# Dividing random orbitals between set size and number of sets

Stochastic $GW$ replaces the occupied orbitals that screen an added charge by $N_\eta$ random combinations of them, and averages the self-energy over $M$ independent sets. We examined the resulting error for a one-dimensional model with three occupied orbitals on 12 grid points, which does not represent a material. To leading order, the sampling error of the mean scales as $1/\sqrt{N_\eta M}$ and the bias as $1/N_\eta$. The bias arises because the screened response is nonlinear in the orbital noise: fluctuations that average to zero at the input do not do so at the output, and repeating the calculation with more sets reproduces the same offset.

Starting from A in Fig. 1, a fourfold increase in the total number of orbitals, $N_\eta M$, can be spent on more sets (B) or on larger sets (C). B and C lie on the same vertical, so their sampling errors are equal; the lengths of their black lines, measured against the arcs, show what the choice is worth. Raising $M$ and $N_\eta$ together by the same factor preserves the balance between the two errors. The salmon triangle on the line to A is such a case: 16 times as many orbitals as at A, and a quarter of the total error.

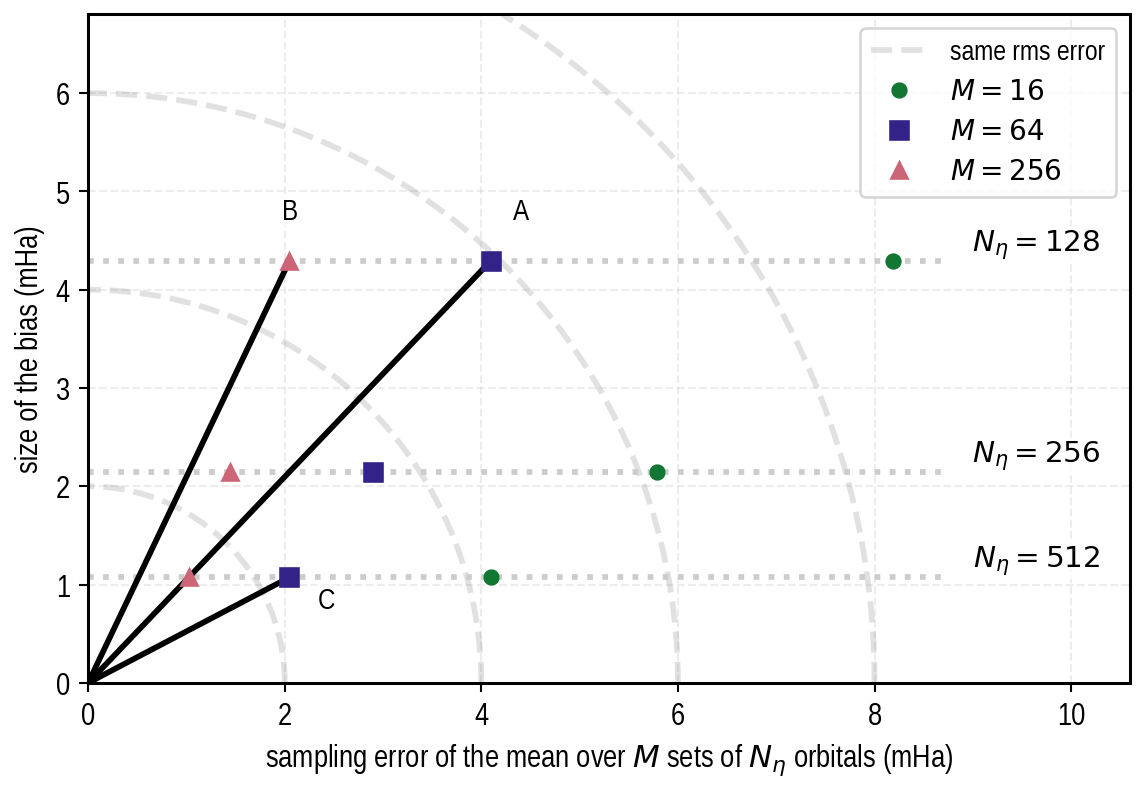

**Figure 1.** Leading-order errors of the correlation self-energy for random occupied orbitals. Horizontal: sampling error of the mean over $M$ sets. Vertical: magnitude of the bias. Dotted lines mark fixed $N_\eta$; symbols distinguish $M$. The distance from the origin is the root-mean-square (rms) error, constant along each dashed arc. Black lines lead to A, B and C. Points follow from the two scaling laws, with coefficients calculated for the model; the noise of the separate random vector used for the Green's function is excluded.

The same construction places calculations that are not drawn. Consider $N_\eta=1024$ with $M=64$. Its total of 65,536 orbitals equals that of the salmon triangle on the $N_\eta=256$ line, so it belongs directly below that triangle, at a sampling error of about 1.4 mHa. Its height is half that of C, about 0.5 mHa. The expected rms error is therefore $\sqrt{1.4^2+0.5^2}\approx1.5$ mHa. For another system the coefficients must be determined anew, but once one sampling error and one bias are known in the leading-order regime, the same two scalings locate the other choices of $M$ and $N_\eta$.